# How avalanche breakdown in a high-resistivity silicon junction responds to changes

## Model

- The detector is a planar, abrupt p⁺n junction. The n side, $x>0$, has a uniform density $N$ of ionised donors and is deep enough to hold any depletion layer. The depleted width of the p⁺ side and its share of the voltage are taken as zero.
- The depletion approximation is used: the fixed charge sets the field, and moving carriers do not alter it.
- $q$ is the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_{\rm vac}$ the permittivity and $E$ the magnitude of the field. $V$ is the total potential drop, that is, reverse bias plus built-in potential.
- Electrons and holes share one effective ionisation coefficient, $\alpha=CE^7$. It is the mean number of pairs a carrier creates per unit path, and it depends on the local field. No carriers recombine in the depleted layer.

The baseline has $N_0$ = 10¹³ cm⁻³ and $\varepsilon_r$ = 11.7 (compiled value for silicon at 300 K, Ioffe Institute). The prefactor is an assumed parameter, $C_0$ = 2 × 10⁻³⁵ cm⁶ V⁻⁷. All fields, widths and voltages below are therefore those of the model.

## Question

Predict the sign and size of the response, first by reasoning and then by calculation. Each change starts from the baseline unless stated otherwise.

1. The doping is doubled.
2. The prefactor $C$ is halved.
3. The p side is doped as lightly as the n side.
4. The exponent 7 is replaced by 5, with $\alpha$ unchanged at the baseline breakdown field.
5. The n layer ends on an n⁺ contact at depth $d$ = 0.3 mm.
6. The doping is doubled in the layer of change 5.
7. The voltage is held at 0.9 of the baseline breakdown voltage while the doping rises by 5 %.

For changes 1 to 6 find the breakdown voltage. For change 7 find the gain.

## Baseline

**Gain.** Let $M(x)$ be the mean number of pairs that result from one pair born at $x$, that pair included. Its electron and hole move in opposite directions, so together they cross the depleted width $W$ once. Every pair they create starts its own chain:

$$M(x)=1+\int_0^W\alpha(x')\,M(x')\,dx'.$$

The right side does not depend on $x$. Hence $M$ is uniform, and

$$M=\frac{1}{1-I},\qquad I=\int_0^W\alpha\,dx. \tag{1}$$

Breakdown is the divergence of $M$ at $I=1$.

**Field.** Poisson's equation, $dE/dx=-qN/\varepsilon$, gives a triangle with peak $E_m$ at the junction. Its area is the voltage:

$$E(x)=E_m\left(1-\frac{x}{W}\right),\qquad W=\frac{\varepsilon E_m}{qN},\qquad V=\frac{\varepsilon E_m^2}{2qN}. \tag{2}$$

The mean of $(1-x/W)^7$ over the layer is $1/8$, so

$$I=\frac{CE_m^7W}{8}=\frac{C\varepsilon E_m^8}{8qN}. \tag{3}$$

**Breakdown.** Setting $I=1$ gives

$$E_B=\left(\frac{8qN}{C\varepsilon}\right)^{1/8},\qquad W_B=\frac{\varepsilon E_B}{qN},\qquad V_B=\frac{\varepsilon E_B^2}{2qN}=\frac{1}{(2C)^{1/4}}\left(\frac{\varepsilon}{qN}\right)^{3/4}. \tag{4}$$

Thus $E_B\propto N^{1/8}$, $W_B\propto N^{-7/8}$ and $V_B\propto N^{-3/4}$. Doping and permittivity enter through the ratio $N/\varepsilon$, so raising $\varepsilon$ by some factor acts like lowering $N$ by that factor.

The baseline values at breakdown carry the subscript 0:

- peak field $E_0$ = 167 kV/cm,
- depleted width $W_0$ = 1.08 mm,
- voltage $V_0$ = 9.07 kV.

**Rule for reasoning.** Make the change with the peak field held at $E_0$, and see what happens to $I$. If $I$ drops below 1, the breakdown field must rise; if $I$ exceeds 1, it must fall. Then read the voltage as the area under the new field profile.

## 1. Doping doubled

**Reasoning.** The field falls twice as steeply. At the old peak field the triangle is half as wide, so $I=1/2$ and the field must rise. Since $I\propto E_m^8$, the rise is about $(\ln 2)/8$, or 8.7 %. The steeper slope halves the area, and the higher peak restores part of it. Prediction: $V_B$ falls, by less than half.

**Calculation.** By (4) the field changes by $2^{1/8}$, the width by $2^{-7/8}$ and the voltage by $2^{-3/4}$. The new values are $E_B$ = 183 kV/cm, $W_B$ = 0.590 mm and $V_B$ = 5.39 kV. The field rises by 9.1 % while the voltage falls by 40.5 %.

## 2. Ionisation prefactor halved

**Reasoning.** At the old peak field $I=1/2$ again, so the field must rise as much as in change 1. This time the slope is unchanged, and the triangle grows in height and width alike. Prediction: $V_B$ rises, by about twice the relative rise of the field.

**Calculation.** By (4), $E_B$ and $W_B$ both scale as $C^{-1/8}$, and $V_B$ as $C^{-1/4}$. The new values are $E_B$ = 183 kV/cm, $W_B$ = 1.18 mm and $V_B$ = 10.8 kV, a rise of 18.9 %.

Changes 1 and 2 give the same breakdown field but move the voltage in opposite directions. Since $V_B$ depends on the product $CN^3$, raising the doping by the factor $2^{1/3}$ = 1.26 would cancel the halving of $C$.

## 3. Both sides lightly doped

**Reasoning.** Let the p side also be of unlimited depth. At the old peak field a second, mirror-image triangle appears there. Both $I$ and $V$ double. The field must now fall by the factor $2^{-1/8}$, which takes back part of the added area. Prediction: $V_B$ rises, by less than a factor of 2.

**Calculation.** With acceptor density $N_A$, the two triangles share the peak $E_m$ and have widths $\varepsilon E_m/(qN_A)$ and $\varepsilon E_m/(qN)$. Their contributions to $W$, $V$ and $I$ add, and each is proportional to the reciprocal doping. The expressions for $W$, $V$ and $I$ in (2) and (3), and hence (4), hold with $N$ replaced by $N_{\rm eff}$:

$$\frac{1}{N_{\rm eff}}=\frac1N+\frac1{N_A}.$$

For $N_A=N=N_0$ this gives $N_{\rm eff}=N_0/2$, the reverse of change 1. Then $E_B$ = 154 kV/cm, the total width is 1.99 mm, and $V_B=2^{3/4}V_0$ = 15.2 kV, a rise of 68.2 %.

## 4. A softer ionisation law

**Reasoning.** Assume instead $\alpha=\alpha_0(E/E_0)^n$, with $\alpha_0=C_0E_0^7$ and $n=5$. At the old peak field the interior of the layer has $E<E_0$, where the lower exponent gives the larger $\alpha$. The mean of $\alpha/\alpha_0$ rises from $1/8$ to $1/6$, so $I=4/3$ and breakdown comes earlier. Now $I\propto E_m^6\propto V^3$. Prediction: $V_B$ falls by about $\tfrac13\ln(4/3)$, or 9.6 %.

**Calculation.** The baseline condition (3) reads $\alpha_0W_0=8$. For general $n>0$ and doping $N$,

$$I=\frac{8}{n+1}\,\frac{N_0}{N}\left(\frac{E_m}{E_0}\right)^{n+1}.$$

Setting $I=1$ and using (2),

$$\frac{E_B}{E_0}=\left[\frac{(n+1)N}{8N_0}\right]^{1/(n+1)},\qquad \frac{V_B}{V_0}=\frac{N_0}{N}\left(\frac{E_B}{E_0}\right)^2. \tag{5}$$

For $n=5$ and $N=N_0$, $E_B$ = 160 kV/cm and $V_B$ = 8.24 kV, a fall of 9.1 %.

Equation (5) also gives $V_B\propto N^{-(n-1)/(n+1)}$. The doping exponent is $-2/3$ for $n=5$ and $-3/4$ for $n=7$. It tends to $-1$ as $n\to\infty$, where the breakdown field becomes independent of doping.

## 5. Depletion depth limited

Take the n⁺ contact, like the p⁺ side, to have zero depleted width and voltage drop. Put $t=d/W_0$ = 0.277. The depletion edge reaches the contact at $E_m=tE_0$, where $I=t^8<1$. The layer is therefore fully depleted before it breaks down, and the field profile at breakdown is a trapezoid.

**Reasoning.** At the old peak field the contact cuts off the low-field tail of the triangle. That tail carried

- the fraction $(1-t)^8$ = 0.075 of the ionisation integral,
- the fraction $(1-t)^2$ = 0.52 of the voltage.

Prediction: the peak field rises by about $(1-t)^8/8$, or 0.9 %. The voltage falls to about $1-(1-t)^2$ = 0.477 of $V_0$.

**Calculation.** Let $uE_0$ and $wE_0$ be the fields at the junction and at the contact. The slope is unchanged, so $w=u-t>0$. Integration over the trapezoid gives

$$I=u^8-w^8=1,\qquad \frac{V_B}{V_0}=u^2-w^2. \tag{6}$$

The signs follow for every $0<t<1$. First, $u^8=1+w^8>1$, so the peak field rises. Second, $(1+w^2)^4>1+w^8=u^8$ gives $u^2-w^2<1$, so the voltage falls.

The root of (6) is $u$ = 1.010. The peak field is 169 kV/cm, and $V_B$ = 4.38 kV, which is 0.483 of $V_0$.

## 6. Doping doubled in the thin layer

The unlimited layer of change 1 broke down at a width of 0.590 mm, which exceeds $d$. The thin layer is thus still fully depleted at breakdown. Write its field as running linearly from $\bar E+D$ to $\bar E-D$, with

$$\bar E=\frac Vd,\qquad D=\frac{qNd}{2\varepsilon},\qquad r=\frac{D}{\bar E}.$$

Before the doubling, $r$ = 0.159 at breakdown.

**Reasoning.** At fixed voltage, more doping tilts the field about its mean. The gain in ionisation at the front and the loss at the back cancel to first order in $r$. Because $E^7$ is convex, a second-order gain remains: $I$ is multiplied by $1+7r^2$. With $I\propto\bar E^7$, this lowers $V_B$ by the fraction $r^2$ to the same order. Doubling $N$ about doubles $r$. Prediction: $V_B$ falls by about $3r^2$, or 8 %, far less than in change 1.

**Calculation.** Averaging $E^7$ over the layer removes the odd powers of $D$. The breakdown condition becomes

$$Cd\left(\bar E^7+7\bar E^5D^2+7\bar E^3D^4+\bar ED^6\right)=1,\qquad 0\le r\le1. \tag{7}$$

With $N=2N_0$ its root gives $V_B=\bar Ed$ = 4.09 kV. This is 6.6 % below the value of change 5.

Implicit differentiation of (7) at fixed $d$, with $D\propto N$, gives the local doping exponent:

$$S=\frac{d\ln V_B}{d\ln N}=-\frac{14r^2+28r^4+6r^6}{7+35r^2+21r^4+r^6}.$$

At $r=1$ the trapezoid becomes a triangle and $S=-3/4$, in agreement with (4). For the thin layer, $S$ = −0.047 at $N_0$ and $S$ = −0.18 at $2N_0$.

All terms of (7) are positive, so $Cd\bar E^7\le1$. This bounds the voltage:

$$V_B\le d^{6/7}C^{-1/7}.$$

The bound is reached as $N\to0$ and equals 4.48 kV. Lowering the doping of the thin layer below $N_0$ can therefore raise its breakdown voltage by at most 2.4 %. In the unlimited layer, (4) grows without bound as $N\to0$.

The doping $N$ is varied in the figure at fixed $C=C_0$ and $\varepsilon_r$ = 11.7, and $V_B$ is plotted for the unlimited layer and for the layer of depth $d$ = 0.3 mm. Above $N/N_0$ = 4.3, where $W_B=d$, breakdown comes before the depletion edge reaches the contact, and both layers follow the same $N^{-3/4}$ line. At lower doping the thin layer falls below this line and levels off towards the bound of 4.48 kV, which is why change 6 has so much less effect than change 1.

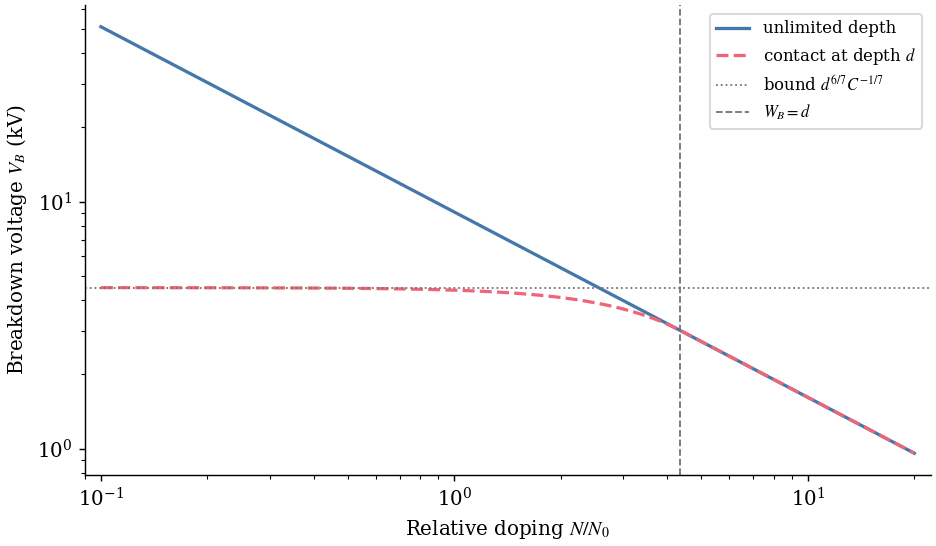

## 7. Gain at fixed voltage

Return to unlimited depth. Eliminating $E_m$ between (2) and (3) gives

$$I=2C\left(\frac{qN}{\varepsilon}\right)^3V^4=\left(\frac{V}{V_B}\right)^4,\qquad M=\frac{1}{1-(V/V_B)^4}. \tag{8}$$

At $V/V_0$ = 0.9 the baseline gain is $M_0$ = 2.91.

**Reasoning.** More doping lowers $V_B$ towards the fixed operating voltage, so the gain rises. By (8), $I\propto N^3$ at fixed $V$. By (1), $d\ln M/d\ln I=M-1$. Together,

$$\left.\frac{d\ln M}{d\ln N}\right|_V=3(M-1),$$

which is 5.72 here. The linear estimate for 5 % more doping is a gain increase of 29 %. Below breakdown $M$ is convex in $N$, so the curve lies above its tangent. Prediction: the gain rises by more than this estimate.

**Calculation.** The breakdown voltage falls by 3.6 %, to 8.74 kV. The ionisation integral rises from 0.656 to 0.760. The gain becomes $M$ = 4.16, an increase of 43 %.

The operating voltage itself becomes the breakdown voltage when $N/N_0=(V_0/V)^{4/3}$, that is, at a doping excess of 15.1 %.

## Responses at breakdown

Each entry is a ratio to the baseline value.

| Change | Peak field | Depleted width | Voltage |
|---|---|---|---|
| 1. $N$ doubled | 1.091 | 0.545 | 0.595 |
| 2. $C$ halved | 1.091 | 1.091 | 1.189 |
| 3. Symmetric junction | 0.917 | 1.834 | 1.682 |
| 4. Exponent 5 | 0.953 | 0.953 | 0.909 |
| 5. Depth limited to $d$ | 1.010 | 0.277 | 0.483 |
| 6. Depth $d$, $N$ doubled | 1.091 | 0.277 | 0.451 |

In all six cases the peak field stays within a tenth of $E_0$, while the highest and lowest breakdown voltages differ by more than a factor of 3.